# Appendix: Lattice-mediated flexoelectric tensor and elastic sum rule

**Premises and conventions.** A crystal has ions $k$ with masses $m_k$ and rigid charges $Z_k$ in a primitive cell of volume $V$. The cell is neutral, $\sum_k Z_k=0$, and its mass is $M=\sum_k m_k$. Every ion sits at an inversion centre, and the crystal is free of initial stress. The harmonic force constants $\Phi$ are second derivatives of the energy with respect to displacements; they have finite range and refer to zero macroscopic electric field. Greek indices are Cartesian, and repeated Greek indices are summed. The flexoelectric tensor $\mu$ is defined by

$$P_\alpha=\mu_{\alpha,\beta\gamma\delta}\,\eta_{\beta\gamma\delta},\qquad \eta_{\beta\gamma\delta}=\partial_\gamma\partial_\delta u_\beta ,$$

where $P$ is the polarisation at zero macroscopic field and $u$ is the displacement field.

## Problem 1. Force balance at order $q^2$

Ion $k$ in cell $l$, with rest position $r_{lk}$, is displaced by $U_{k}\,e^{iq\cdot r_{lk}}$. A force $F_{k}\,e^{iq\cdot r_{lk}}$ acts on it in addition to the lattice forces. Expand the force balance to order $q^2$.

**Solution.** Let $d$ be the vector from ion $k$ in cell 0 to ion $k'$ in cell $l$. The balance of forces reads

$$\sum_{k'}\Phi_{k\alpha,k'\beta}(q)\,U_{k'\beta}=F_{k\alpha},\qquad \Phi_{k\alpha,k'\beta}(q)=\sum_l\Phi_{k\alpha,k'\beta}(l)\,e^{iq\cdot d}.$$

In a free wave of angular frequency $\omega$ the additional force is the inertial force, $F_k=m_k\omega^2U_k$. In a static modulation it is an external force.

Two successive inversions, about ion $k$ and about ion $k'$, make a translation by $2(r_{k'}-r_k)$, which is therefore a lattice vector. Inversion about ion $k$ thus maps the sublattice $k'$ onto itself and takes $d$ to $-d$. A second-rank tensor keeps its sign under inversion, so the force constants at $d$ and $-d$ are equal. The odd powers of $q$ cancel:

$$\Phi(q)=\Phi^0-\tfrac12 q_\gamma q_\delta\,\Phi^{(2)\gamma\delta}+O(q^4),\qquad \Phi^{(2)\gamma\delta}_{k\alpha,k'\beta}=\sum_l\Phi_{k\alpha,k'\beta}(l)\,d_\gamma d_\delta .$$

Along a fixed direction $\Phi(q)$ is a real symmetric matrix that is analytic in $|q|^2$. By Rellich's theorem the eigenvectors and the values $\omega^2$ of the free waves can be chosen analytic in $|q|^2$ as well. The free waves considered from here on are sound waves, for which $\omega^2$ vanishes at $q=0$ and is therefore of order $q^2$. For static modulations, forces of order $q^2$ are taken whose displacements have the same kind of expansion.

In both cases the additional force is of order $q^2$, so at order zero $\Phi^0U^0=0$. The crystal is assumed stable in the sense that the null space of $\Phi^0$ contains the rigid translations and nothing else. Hence all ions share one amplitude $U$ at this order, and

$$U_k=U+s_k+O(q^4),\qquad s_k=O(q^2).$$

The strain-gradient amplitude of the wave is $\eta_{\beta\gamma\delta}=-q_\gamma q_\delta U_\beta$. Define the force-response tensor of ion $k$,

$$C^k_{\alpha,\beta\gamma\delta}=-\tfrac12\sum_{k'}\Phi^{(2)\gamma\delta}_{k\alpha,k'\beta}.$$

The terms of order $q^2$ then give

$$\boxed{\;\sum_{k'}\Phi^0_{k\alpha,k'\beta}\,s_{k'\beta}=F_{k\alpha}+C^k_{\alpha,\beta\gamma\delta}\,\eta_{\beta\gamma\delta}\;}$$

The tensor $C^k$ gives the force on ion $k$ when all ions follow the field $u_\beta=\tfrac12\eta_{\beta\gamma\delta}d_\gamma d_\delta$, with $d$ measured from that ion.

## Problem 2. The elastic sum rule

Relate $\sum_kC^k$ to the elastic tensor $c_{\alpha\gamma\beta\delta}$, defined by the stress $\sigma_{\alpha\gamma}=c_{\alpha\gamma\beta\delta}\,\partial_\delta u_\beta$.

**Solution.** A rigid translation produces no force, and $\Phi^0$ is symmetric, so $\sum_k\Phi^0_{k\alpha,k'\beta}=0$. Summing the boxed balance over $k$ removes the unknown shifts:

$$\sum_kF_{k\alpha}=-\sum_kC^k_{\alpha,\beta\gamma\delta}\,\eta_{\beta\gamma\delta}.$$

In the continuum, a force density $f$ is balanced by the divergence of the stress, $f_\alpha+c_{\alpha\gamma\beta\delta}\,\partial_\gamma\partial_\delta u_\beta=0$. The force per cell is $Vf$, hence

$$\sum_kF_{k\alpha}=-V\,c_{\alpha\gamma\beta\delta}\,\eta_{\beta\gamma\delta}.$$

Both expressions hold for every $q$ and $U$. Since $\eta_{\beta\gamma\delta}$ is symmetric in $\gamma\delta$, the comparison fixes the part of $c$ with the same symmetry:

$$\boxed{\;\sum_kC^k_{\alpha,\beta\gamma\delta}=V\bar c_{\alpha,\beta\gamma\delta},\qquad \bar c_{\alpha,\beta\gamma\delta}=\tfrac12\left(c_{\alpha\gamma\beta\delta}+c_{\alpha\delta\beta\gamma}\right)\;}$$

The elastic tensor fixes the sum of the force responses. Their division among the ions is additional information, and the next problems show that the polarisation depends on it.

## Problem 3. Who carries the balancing force?

Let the additional force be divided among the ions with weights $w_k$, so that $F_k=w_k\sum_{k'}F_{k'}$ and $\sum_kw_k=1$. Find the equation for the shifts $s_k$, and find the weights for a sound wave.

**Solution.** By the sum rule the total additional force is $-V\bar c\,\eta$. Ion $k$ receives $-w_kV\bar c\,\eta$, and the boxed balance of Problem 1 becomes

$$\sum_{k'}\Phi^0_{k\alpha,k'\beta}\,s_{k'\beta}=g^k_\alpha,\qquad g^k_\alpha=\left(C^k-w_kV\bar c\right)_{\alpha,\beta\gamma\delta}\eta_{\beta\gamma\delta}.$$

The forces $g^k$ add up to zero, because $\sum_kC^k=V\bar c$ and $\sum_kw_k=1$.

In a sound wave $\omega^2$ vanishes at $q=0$ and is of order $q^2$. To this order the inertial force is $F_k=m_k\omega^2U$, and its sum is $M\omega^2U$. The weights are therefore

$$w_k=\frac{m_k}{M}\qquad\text{(sound wave)}.$$

A static modulation has the weights with which its external force is applied.

## Problem 4. Inverting a singular matrix

The matrix $\Phi^0$ has no inverse. Solve for $s_k$ and show that the remaining freedom does not affect the polarisation.

**Solution.** Let $v^j$ be orthonormal eigenvectors of the symmetric matrix $\Phi^0$ with eigenvalues $\lambda_j$. The pseudo-inverse keeps the non-zero eigenvalues:

$$\left[\Phi^{0+}\right]_{k\alpha,k'\beta}=\sum_{\lambda_j\neq0}\frac{v^j_{k\alpha}v^j_{k'\beta}}{\lambda_j}.$$

The product $\Phi^0\Phi^{0+}$ projects onto the space orthogonal to the rigid translations. The vector $g$ lies in this space, since $\sum_kg^k=0$. All solutions are therefore

$$s_{k\alpha}=\sum_{k'}\left[\Phi^{0+}\right]_{k\alpha,k'\beta}\,g^{k'}_\beta+t_\alpha ,$$

with an arbitrary common shift $t$ of order $q^2$. This shift contributes $t_\alpha\sum_kZ_k=0$ to the dipole of a cell. It changes $U$ at order $q^2$ and therefore $\eta$ at order $q^4$, which lies beyond the order kept.

## Problem 5. The flexoelectric tensor

Obtain $\mu$ for rigid ions. For a cell with two ions, express it through the ionic susceptibility.

**Solution.** To first order in the displacements, rigid charges produce the dipole density $\sum_{lk}Z_kU_k\,e^{iq\cdot r_{lk}}\,\delta(r-r_{lk})$. Its Fourier component at $q$ is obtained by multiplying with $e^{-iq\cdot r}$ and averaging over the crystal. The phases cancel, and the amplitude is

$$P_\alpha=\frac1V\sum_kZ_kU_{k\alpha}=\frac1V\sum_kZ_ks_{k\alpha}+O(q^4),$$

where neutrality has removed the common amplitude $U$. Inserting the shifts of Problem 4 gives the lattice-mediated tensor

$$\boxed{\;\mu_{\alpha,\beta\gamma\delta}=\frac1V\sum_{kk'}Z_k\left[\Phi^{0+}\right]_{k\alpha,k'\lambda}\left(C^{k'}-w_{k'}V\bar c\right)_{\lambda,\beta\gamma\delta}\;}$$

A uniform macroscopic field $E$ exerts the force $Z_kE$ on ion $k$. These forces also add up to zero, so the same inversion yields the ionic susceptibility $\chi$:

$$\varepsilon_0\chi_{\alpha\lambda}=\frac1V\sum_{kk'}Z_k\left[\Phi^{0+}\right]_{k\alpha,k'\lambda}Z_{k'}.$$

For two ions with $Z_1=-Z_2=Q$, the forces obey $g^1=-g^2$. They are then proportional to the charges, $g^k=Z_kg^1/Q$, and

$$\mu_{\alpha,\beta\gamma\delta}=\frac{\varepsilon_0\chi_{\alpha\lambda}}{Q}\left(C^1-w_1V\bar c\right)_{\lambda,\beta\gamma\delta}.$$

A strain gradient thus acts on a two-ion cell like an effective field $(C^1-w_1V\bar c)\,\eta/Q$. With more than two ions the forces $g^k$ need not be proportional to the charges, and the general formula has to be used.

## Problem 6. Diatomic chain: force responses and stiffness

In a model oxide dielectric, parallel chains run along $x$, each with cross-section $S$. Ions A with charge $Q$ sit at $x=na$, and ions B with charge $-Q$ at $x=(n+\tfrac12)a$, for integer $n$. Springs $\kappa$ join neighbouring ions A and B. Second-neighbour springs $G_A$ join successive ions A, and springs $G_B$ join successive ions B. All constants are positive, all springs are unstretched at rest, and they represent all forces at zero macroscopic field. The chains are not coupled to each other, and the motion is along $x$. Find $\Phi(q)$, the force responses and the elastic constant $c$.

**Solution.** The cell volume is $V=aS$. The force on an ion is the sum over its four springs, which gives

$$\Phi(q)=\begin{pmatrix}2\kappa+2G_A(1-\cos qa)&-2\kappa\cos(qa/2)\\-2\kappa\cos(qa/2)&2\kappa+2G_B(1-\cos qa)\end{pmatrix}.$$

At $q=0$ the second-neighbour springs drop out:

$$\Phi^0=2\kappa\begin{pmatrix}1&-1\\-1&1\end{pmatrix},\qquad \Phi^{0+}=\frac1{8\kappa}\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.$$

The second form follows from the non-zero eigenvalue $4\kappa$ with eigenvector $(1,-1)/\sqrt2$.

For the force response, let all ions follow $u=\tfrac12\eta x^2$ with $x$ measured from an ion A. Its two neighbours B move by $\eta a^2/8$ each, and its two second neighbours A by $\eta a^2/2$ each. The force on it is $\eta\,(\kappa a^2/4+G_Aa^2)$. The same argument for an ion B gives the second response:

$$C^A=a^2\left(\tfrac{\kappa}4+G_A\right),\qquad C^B=a^2\left(\tfrac{\kappa}4+G_B\right).$$

The sum rule then predicts

$$Vc=C^A+C^B=a^2\left(\tfrac{\kappa}2+G_A+G_B\right).$$

The energy of a uniform strain $\epsilon$ provides an independent check. Each cell contains two springs $\kappa$ stretched by $a\epsilon/2$, and one spring of each second-neighbour kind stretched by $a\epsilon$. Its energy is

$$\tfrac14\kappa a^2\epsilon^2+\tfrac12(G_A+G_B)a^2\epsilon^2=\tfrac12Vc\,\epsilon^2,$$

with the same $Vc$.

## Problem 7. Diatomic chain: flexoelectric coefficient

Calculate $\mu$ for arbitrary weights with $w_A+w_B=1$. Confirm the result for a sound wave from the equation of motion, without using the pseudo-inverse.

**Solution.** The net force on ion A per unit strain gradient is

$$C^A-w_AVc=w_BC^A-w_AC^B=a^2\left[\frac{(w_B-w_A)\kappa}4+w_BG_A-w_AG_B\right],$$

and the force on ion B is its negative. Applying $\Phi^{0+}$ gives $s_A-s_B=(C^A-w_AVc)\,\eta/(2\kappa)$. The dipole of a cell is $Q(s_A-s_B)$, hence

$$\boxed{\;\mu=\frac{Qa^2}{2\kappa V}\left[\frac{(w_B-w_A)\kappa}4+w_BG_A-w_AG_B\right]\;}$$

A field $E$ separates the ions by $QE/(2\kappa)$, so $\varepsilon_0\chi=Q^2/(2\kappa V)$. The boxed result equals $\varepsilon_0\chi\,(C^A-w_AVc)/Q$, as Problem 5 requires.

For the check, the first row of the equation of motion is solved for the amplitude ratio:

$$\frac{U_B}{U_A}=\frac{2\kappa+2G_A(1-\cos qa)-m_A\omega^2}{2\kappa\cos(qa/2)}.$$

At long wavelength $M\omega^2=Vc\,q^2$, so $m_A\omega^2=w_AVc\,q^2$ with $w_A=m_A/M$. Expansion to order $q^2$ yields

$$\frac{U_B}{U_A}=1+\frac{q^2}{2\kappa}\left(\frac{\kappa a^2}4+G_Aa^2-w_AVc\right)=1+\frac{q^2}{2\kappa}\left(C^A-w_AVc\right).$$

With $\eta=-q^2U$ this is $U_A-U_B=(C^A-w_AVc)\,\eta/(2\kappa)$, in agreement with the pseudo-inverse.

Two consequences follow.

- The coefficient vanishes when $w_A=C^A/(Vc)$. Each ion then carries a share of the balancing force equal to its share of the stiffness, and the sublattices move together. For positive $Q$ the coefficient is negative when $w_A$ exceeds this share.
- If a static external force acts equally on both ions, $w_A=w_B=\tfrac12$ and $\mu=Qa^2(G_A-G_B)/(4\kappa V)$. The first-neighbour contribution to the bracket has cancelled, and the sign is set by the difference of the second-neighbour springs.

## Problem 8. Numbers for a sound wave in the model oxide

Ion A has the mass of magnesium, 24.305 amu, and ion B that of oxygen, 15.999 amu. The other parameters are assumed values of the model:

| Assumed parameter | Value |
|---|---|
| lattice constant $a$ | 0.4 nm |
| cross-section $S$ | 0.08 nm² |
| first-neighbour spring $\kappa$ | 60 N/m |
| second-neighbour spring $G_A$ | 10 N/m |
| second-neighbour spring $G_B$ | 4 N/m |
| charge $Q$ in elementary charges | 2 |

A sound wave of wavelength 100 nm and displacement amplitude 1 pm travels along the chains. Find $\mu$ and the polarisation amplitude, first at zero macroscopic field and then in an extended insulating crystal without free charge. Compare $\mu$ with the value for an equally divided static force.

**Solution.** The sum rule gives $c$ = 220 GPa. The long-wave relation $\omega=q\sqrt{Vc/M}$ gives the frequency $\omega/(2\pi)$ = 103 GHz, and the ionic susceptibility is $\chi$ = 3.02.

Ion A carries the fraction $w_A$ = 0.603 of the inertial force, while its share of the stiffness is $C^A/(Vc)$ = 0.568. The first number is larger, so the coefficient is negative:

$\mu$ = −2.05 × 10⁻¹¹ C/m for the sound wave.

An equally divided static force gives

$\mu$ = 4.01 × 10⁻¹¹ C/m for $w_A=w_B=\tfrac12$.

The two coefficients of the same chain have opposite signs. A value of $\mu$ for this model is thus complete when the division of the balancing force is stated with it.

Each line falls through zero where $w_A$ equals the stiffness share $C^A/(Vc)$, and this crossing moves to larger $w_A$ as $G_A$ grows. The lines show $\mu$ against $w_A$ for $G_A$ = 4, 10 and 16 N/m, with the other parameters of the table held fixed. At the weight of the sound wave, $\mu$ is negative for the two smaller values of $G_A$ and positive for the largest.

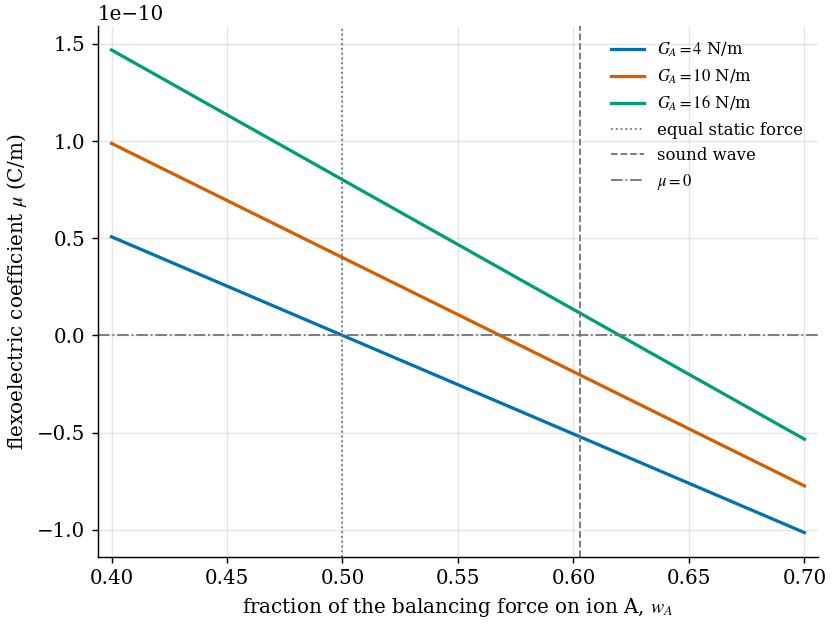

The strain gradient of the wave has the magnitude $q^2U$ = 3950 m⁻¹. At zero macroscopic field the polarisation amplitude is

$P=-\mu q^2U$ = 8.08 × 10⁻⁸ C/m².

Solving the full two-by-two eigenvalue problem of the chain at this wavelength, with $U_A=U$, reproduces this amplitude within one per cent.

In the extended insulating crystal the wave is longitudinal. Without free charge its electric displacement vanishes, so the macroscopic field is $E=-P/\varepsilon_0$. This field exerts opposite forces on the two ions of a cell, which leaves the sum rule and the weights unchanged. The total polarisation obeys $P=\mu\eta+\varepsilon_0\chi E$, and therefore

$$P=\frac{\mu\,\eta}{1+\chi}.$$

The amplitude is reduced to 2.01 × 10⁻⁸ C/m². The full eigenvalue problem with the restoring force of the field included agrees with this value within one per cent.